# Appendix: Hyper-Ramsey suppression of probe-induced shifts

## Model, conventions and result

The model is a lattice clock with Mg-24 atoms, each reduced to a ground state $g$ and an excited state $e$. The transition has angular frequency $\omega_0$ in the dark and $\omega_0+s$ while the probe laser is on. The laser has angular frequency $\omega_L$, and $\delta=\omega_L-\omega_0$. In the frame rotating with the laser, and in the rotating-wave approximation,

$$\frac{H}{\hbar}=-\frac{\Delta}{2}\sigma_z+\frac{\Omega}{2}\left(\cos\varphi\,\sigma_x+\sin\varphi\,\sigma_y\right),\qquad \sigma_z=|e\rangle\langle e|-|g\rangle\langle g| .$$

During a pulse $\Delta=\delta-s$, with constant Rabi frequency $\Omega>0$ and laser phase $\varphi$. During the dark time $T$ the drive is off and $\Delta=\delta$. The scaled pulse detuning is

$$x=\frac{\delta-s}{\Omega}.$$

Two sequences start from $g$, with $\Omega\tau=\pi/2$:

- **Ramsey:** pulse $\tau$, dark time $T$, pulse $\tau$.
- **Hyper-Ramsey:** pulse $\tau$, dark time $T$, pulse $2\tau$ with phase $\pi$, pulse $\tau$ with phase $0$.

The first pulse carries a phase $\varphi=\pm\pi/2$, and the last pulse of either sequence has phase $0$. With $P(\varphi)$ the final population of $e$, the discriminator is $E=P(-\pi/2)-P(+\pi/2)$. The line centre is defined as the zero of $E$ that tends to $\delta=0$ as $s\to0$.

The result, for $s\to0$ at fixed $\Omega$ and $T$, is

$$\boxed{\;\delta_{\rm R}=s\,\frac{4\tau/\pi}{T+4\tau/\pi}+O(s^3),\qquad \delta_{\rm H}=\frac{4}{T}\left(\frac{s}{\Omega}\right)^3+O(s^5)\;}$$

## Derivation I: interference of two amplitudes

**Propagators.** Let

$$W=\sqrt{\Omega^2+(\delta-s)^2},\quad a=\frac{W\tau}{2},\quad d=\frac{\delta-s}{W},\quad w=\frac{\Omega}{W},\quad d^2+w^2=1 .$$

Since $(w\sigma_x-d\sigma_z)^2=1$, a pulse of length $\tau$ and phase $0$ has the propagator

$$U=\cos a-i\sin a\,(w\sigma_x-d\sigma_z).$$

Its elements are

$$U_{ee}=\cos a+id\sin a,\qquad U_{gg}=\cos a-id\sin a,\qquad U_{eg}=U_{ge}=-iw\sin a .$$

A phase $\varphi$ on the first pulse multiplies its element $U_{eg}$ by $e^{-i\varphi}$ and leaves $U_{gg}$ unchanged. The dark time multiplies the amplitude of $e$ by $e^{i\delta T/2}$ and that of $g$ by $e^{-i\delta T/2}$.

If $M$ is the propagator of everything after the dark time, the atom reaches $e$ along two paths, and

$$P(\varphi)=|M_{eg}U_{gg}|^2+|M_{ee}U_{eg}|^2+2\,{\rm Re}\left[Z\,e^{i(\delta T-\varphi)}\right],\qquad Z=M_{ee}U_{eg}\,(M_{eg}U_{gg})^* .$$

The first two terms do not depend on $\varphi$ and cancel in $E$.

**Ramsey sequence.** Here $M=U$, so

$$Z=w^2\sin^2a\,(\cos a+id\sin a)^2 .$$

The discriminator is proportional to $\sin(\delta T+\chi_{\rm R})$ with $\chi_{\rm R}=2\arctan(d\tan a)$. At small $x$, $d=x+O(x^3)$ and $a=\pi/4+O(x^2)$, hence $\chi_{\rm R}=2x+O(x^3)$. The centre obeys

$$\delta T+\frac{2(\delta-s)}{\Omega}=O(x^3).$$

With $2/\Omega=4\tau/\pi$ this gives the stated $\delta_{\rm R}$.

**Hyper-Ramsey sequence.** The middle pulse has angle $2a$ and a reversed drive. Its elements are $\cos2a\pm id\sin2a$ on the diagonal (upper sign for $e$) and $+iw\sin2a$ off it. Multiplication by $U$ from the left gives

$$M_{ee}=\cos a\cos2a+(w^2-d^2)\sin a\sin2a+id\sin3a=\cos a\,(1-4d^2\sin^2a)+id\sin3a,$$

$$M_{eg}=iw(\cos a\sin2a-\sin a\cos2a)-2wd\sin a\sin2a=iw\sin a\,(1+2id\sin2a).$$

Therefore

$$Z=-w^2\sin^2a\;M_{ee}\,(\cos a+id\sin a)(1-2id\sin2a).$$

To multiply this out, use $\sin3a=\sin a\,(3-4\sin^2a)$. The first two factors after the prefactor give

$$M_{ee}(\cos a+id\sin a)=K+iu\,(\cos^2a-d^2\sin^2a),$$

where

$$u=4d\sin a\cos a=2d\sin2a,\qquad K=\cos^2a-d^2\sin^2a\,(3+4\cos2a).$$

The last factor is $1-iu$. The imaginary part of the full product is thus $u(\cos^2a-d^2\sin^2a-K)$, in which all terms linear in $d$ cancel. The product becomes $Z=-w^2\sin^2a\,(D+iN)$ with

$$N=8d^3\sin^3a\cos a\,(1+2\cos2a),$$

$$D=K+16d^2\sin^2a\cos^2a\,(\cos^2a-d^2\sin^2a).$$

The discriminator follows without expansion:

$$E=4w^2\sin^2a\,\left[D\sin(\delta T)+N\cos(\delta T)\right].$$

Near $x=0$, where $D>0$, its central zero satisfies

$$\delta T+\chi(x)=0,\qquad \chi=\arctan\frac{N}{D}.$$

At $\Omega\tau=\pi/2$ and small $x$, $N=2x^3+O(x^5)$ and $D=\tfrac12+O(x^2)$. Hence

$$\chi(x)=4x^3+O(x^5).$$

**Solving for the centre.** The function $\delta T+\chi((\delta-s)/\Omega)$ is smooth and vanishes at $\delta=s=0$, where its derivative with respect to $\delta$ is $T\neq0$. The implicit function theorem gives one root $\delta(s)$ near zero. Since $\chi$ is odd, the root is odd in $s$. The equation first gives $\delta=O(s^3)$, so $s-\delta=s+O(s^3)$, and then

$$\delta_{\rm H}=\frac4T\left(\frac{s-\delta_{\rm H}}{\Omega}\right)^3+O(s^5)=\frac4T\left(\frac{s}{\Omega}\right)^3+O(s^5).$$

**Other pulse angles.** Let $\Omega\tau=\theta$ with $0<\theta<\pi$, the middle pulse still lasting $2\tau$. The same $N$ and $D$ give

$$\chi=\kappa(\theta)\,x^3+O(x^5),\qquad \kappa(\theta)=\frac{8\sin^3(\theta/2)\,(1+2\cos\theta)}{\cos(\theta/2)} .$$

The linear term therefore vanishes for each such $\theta$. The cubic factor is $\kappa(\pi/2)=4$, and it vanishes at $\theta=2\pi/3$.

## Derivation II: Bloch vector and returned detection axis

**Equations of motion.** Let $\mathbf r=(X,Y,Z)$ be the expectation value of $(\sigma_x,\sigma_y,\sigma_z)$; in this section $Z$ denotes the third component. With the pulse angle $\vartheta=\Omega t$ and $\epsilon=+1$ for phase $0$ or $\epsilon=-1$ for phase $\pi$, the Hamiltonian gives

$$X'=xY,\qquad Y'=-xX-\epsilon Z,\qquad Z'=\epsilon Y .$$

The final population is $P=(1+\hat{\mathbf z}\cdot R\,\mathbf r)/2$, where $R$ is the rotation by all pulses after the dark time and $\mathbf r$ is taken at its end. Equivalently $P=(1+\mathbf n\cdot\mathbf r)/2$ with $\mathbf n=R^{-1}\hat{\mathbf z}$. The vector $\mathbf n$ is found by carrying $\hat{\mathbf z}$ backwards through the pulses, which reverses the sign of every right-hand side above.

The equations and starting vectors are unchanged when $x$ and $X$ both change sign. So $X$ is odd in $x$, while $Y$ and $Z$ are even. Subscripts below denote orders in $x$.

**First pulse.** Take phase $0$ and start from $(0,0,-1)$. The orders follow one after another:

$$Y_0=\sin\vartheta,\qquad Z_0=-\cos\vartheta,\qquad X_1=1-\cos\vartheta .$$

The second order obeys $Y_2''+Y_2=-\sin\vartheta$ with $Y_2(0)=Y_2'(0)=0$, so

$$Y_2=\tfrac12(\vartheta\cos\vartheta-\sin\vartheta),\qquad X_3=\int_0^\vartheta Y_2\,d\vartheta'=\tfrac12(\vartheta\sin\vartheta+2\cos\vartheta-2).$$

At $\vartheta=\pi/2$, with $b=1-\pi/4$,

$$X=x-bx^3+O(x^5),\qquad Y=1-\tfrac12x^2+O(x^4).$$

**Detection axis through the last pulse.** The backward equations for $\epsilon=+1$ are $X'=-xY$, $Y'=xX+Z$, $Z'=-Y$, starting from $(0,0,1)$. They give $Y_0=\sin\vartheta$, $Z_0=\cos\vartheta$, $X_1=\cos\vartheta-1$ and the same $Y_2$ as before. Then $X_3=-\int_0^\vartheta Y_2\,d\vartheta'$ and $Z_2=Y_2'-X_1=1-\cos\vartheta-\tfrac12\vartheta\sin\vartheta$. At $\vartheta=\pi/2$,

$$X=-x+bx^3+O(x^5),\qquad Y=1-\tfrac12x^2+O(x^4),\qquad Z=bx^2+O(x^4).$$

**Detection axis through the middle pulse.** The backward equations for $\epsilon=-1$ are $X'=-xY$, $Y'=xX-Z$, $Z'=Y$. They start from the vector just found and run from $\vartheta=0$ to $\pi$. The lowest orders are

$$Y_0=\cos\vartheta,\qquad Z_0=\sin\vartheta,\qquad X_1=-1-\sin\vartheta .$$

Next, $Y_2''+Y_2=-\cos\vartheta$ with $Y_2(0)=-\tfrac12$ and $Y_2'(0)=-1-b$, so

$$Y_2=-\tfrac12\cos\vartheta-(1+b)\sin\vartheta-\tfrac12\vartheta\sin\vartheta .$$

Integration of $X_3'=-Y_2$ from $X_3(0)=b$ gives

$$X_3=b+\tfrac12\sin\vartheta+(1+b)(1-\cos\vartheta)+\tfrac12(\sin\vartheta-\vartheta\cos\vartheta),$$

and $X_3(\pi)=3b+2+\pi/2=5-\pi/4$. The returned axis has the transverse components

$$n_x=-x+\left(5-\tfrac{\pi}{4}\right)x^3+O(x^5),\qquad n_y=-1+\tfrac12x^2+O(x^4).$$

**Angles.** Write the transverse part of $\mathbf r$ after a first pulse of phase $0$ as $\rho(\sin\alpha,\cos\alpha)$, and that of $\mathbf n$ as $-\nu(\sin\beta,\cos\beta)$, with $\rho,\nu>0$. Division of the components gives

$$\tan\alpha=x+\left(\tfrac{\pi}{4}-\tfrac12\right)x^3+O(x^5),\qquad \tan\beta=x+\left(\tfrac{\pi}{4}-\tfrac92\right)x^3+O(x^5).$$

The linear terms are equal. The term $-x^3/3$ from each arctangent also cancels in the difference:

$$\alpha-\beta=4x^3+O(x^5).$$

In the dark $dX/dt=\delta Y$ and $dY/dt=-\delta X$, so $\alpha$ grows by $\delta T$. A phase $\varphi$ on the first pulse turns $\mathbf r$ about the $z$ axis and lowers $\alpha$ by $\varphi$. Hence

$$P(\varphi)=\tfrac12\left[1+n_zr_z-\nu\rho\cos(\alpha-\beta+\delta T-\varphi)\right],\qquad E=\nu\rho\sin(\alpha-\beta+\delta T).$$

**Centre.** The zero requires $\delta T+4(\delta-s)^3/\Omega^3+O(x^5)=0$. Insert $\delta=c_1s+c_2s^2+c_3s^3+\dots$. The first two orders give $c_1T=0$ and $c_2T=0$. The third gives $c_3T=4/\Omega^3$. A joint change of sign of $\delta$ and $s$ leaves the equation valid, so no fourth-order term occurs and the stated $\delta_{\rm H}$ follows.

For the Ramsey sequence, $\mathbf n$ is the axis returned through the last pulse alone. Its transverse angle, measured like $\alpha$, is $-x+O(x^3)$. The difference from $\alpha$ is $2x+O(x^3)$, so $\delta T+2(\delta-s)/\Omega=0$ to first order, which is the stated $\delta_{\rm R}$.

## Values for a model clock

Take an assumed pulse length $\tau=$ 20 ms, an assumed dark time $T=$ 200 ms and an assumed probe shift $s/2\pi=$ 1 Hz. Then $\Omega/2\pi=$ 12.5 Hz and $s/\Omega=$ 0.0800. The full roots solve $\delta T+\chi_{\rm R}=0$ and $\delta T+\chi=0$ without expansion in $x$.

| Sequence | Leading term of $\delta/2\pi$ (mHz) | Full root (mHz) |
|---|---:|---:|
| Ramsey | 113 | 113 |
| Hyper-Ramsey | 1.63 | 1.60 |

The full roots differ by a factor of 70.7. These values belong to the model with its assumed parameters.

The line-centre shift $\delta/2\pi$ from the full roots is plotted against the probe shift $s/2\pi$ on logarithmic axes, with $\tau=$ 20 ms and $T=$ 200 ms held fixed. The hyper-Ramsey shift lies below the Ramsey shift over the whole range shown. It rises more steeply, following the cubic rather than the linear law at small $s$, so its advantage shrinks as the probe shift grows.

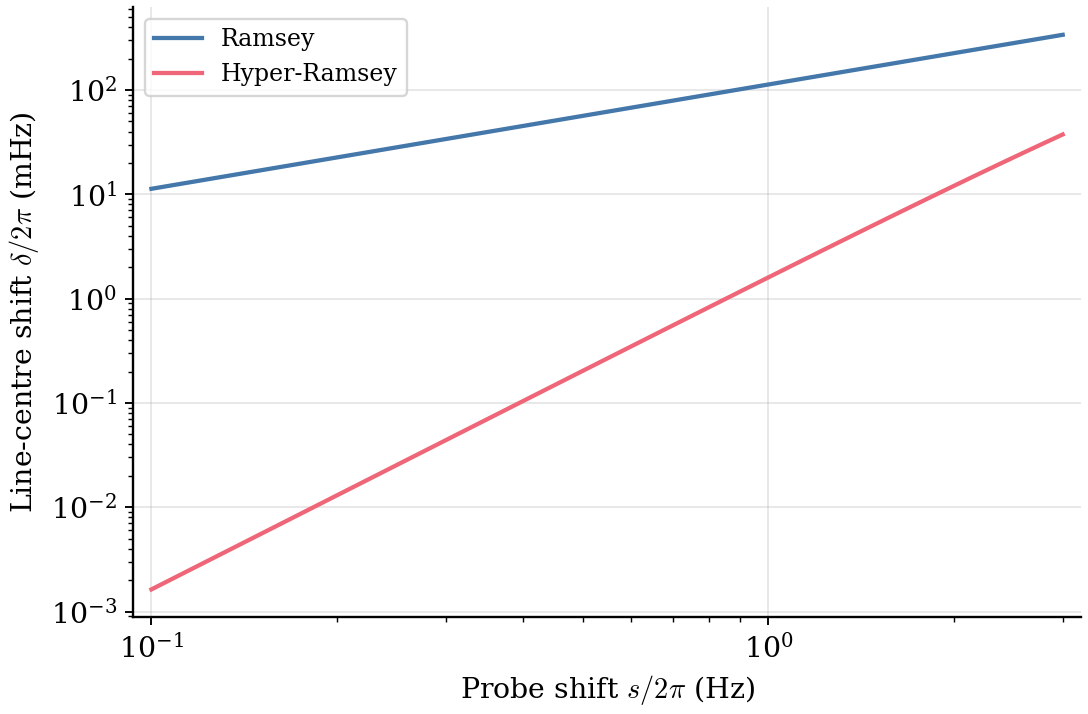

## What each route assumes

Both routes assume two states, the rotating-wave approximation, rectangular pulses, and the same $\Omega$ and $s$ in every pulse. The shift $s$ is absent in the dark, the laser frequency is constant, and the phase steps have their stated values. Both define the centre through the phase-stepped discriminator.

**Derivation I** assumes a pure initial state $g$ and coherent evolution throughout. Its expression for $E$ needs no small $x$ and holds for any pulse angle. Small $x$ enters when the root is expanded.

**Derivation II** assumes small $x$ from the start and sets $\Omega\tau=\pi/2$. It uses the linearity of the Bloch equations in place of amplitudes. An initial vector $(0,0,-p)$ with $0<p\le1$ multiplies $E$ by $p$, and pure dephasing in the dark multiplies $\rho$ by a positive factor. Neither moves the zero of $E$, so the result also holds for such mixed states.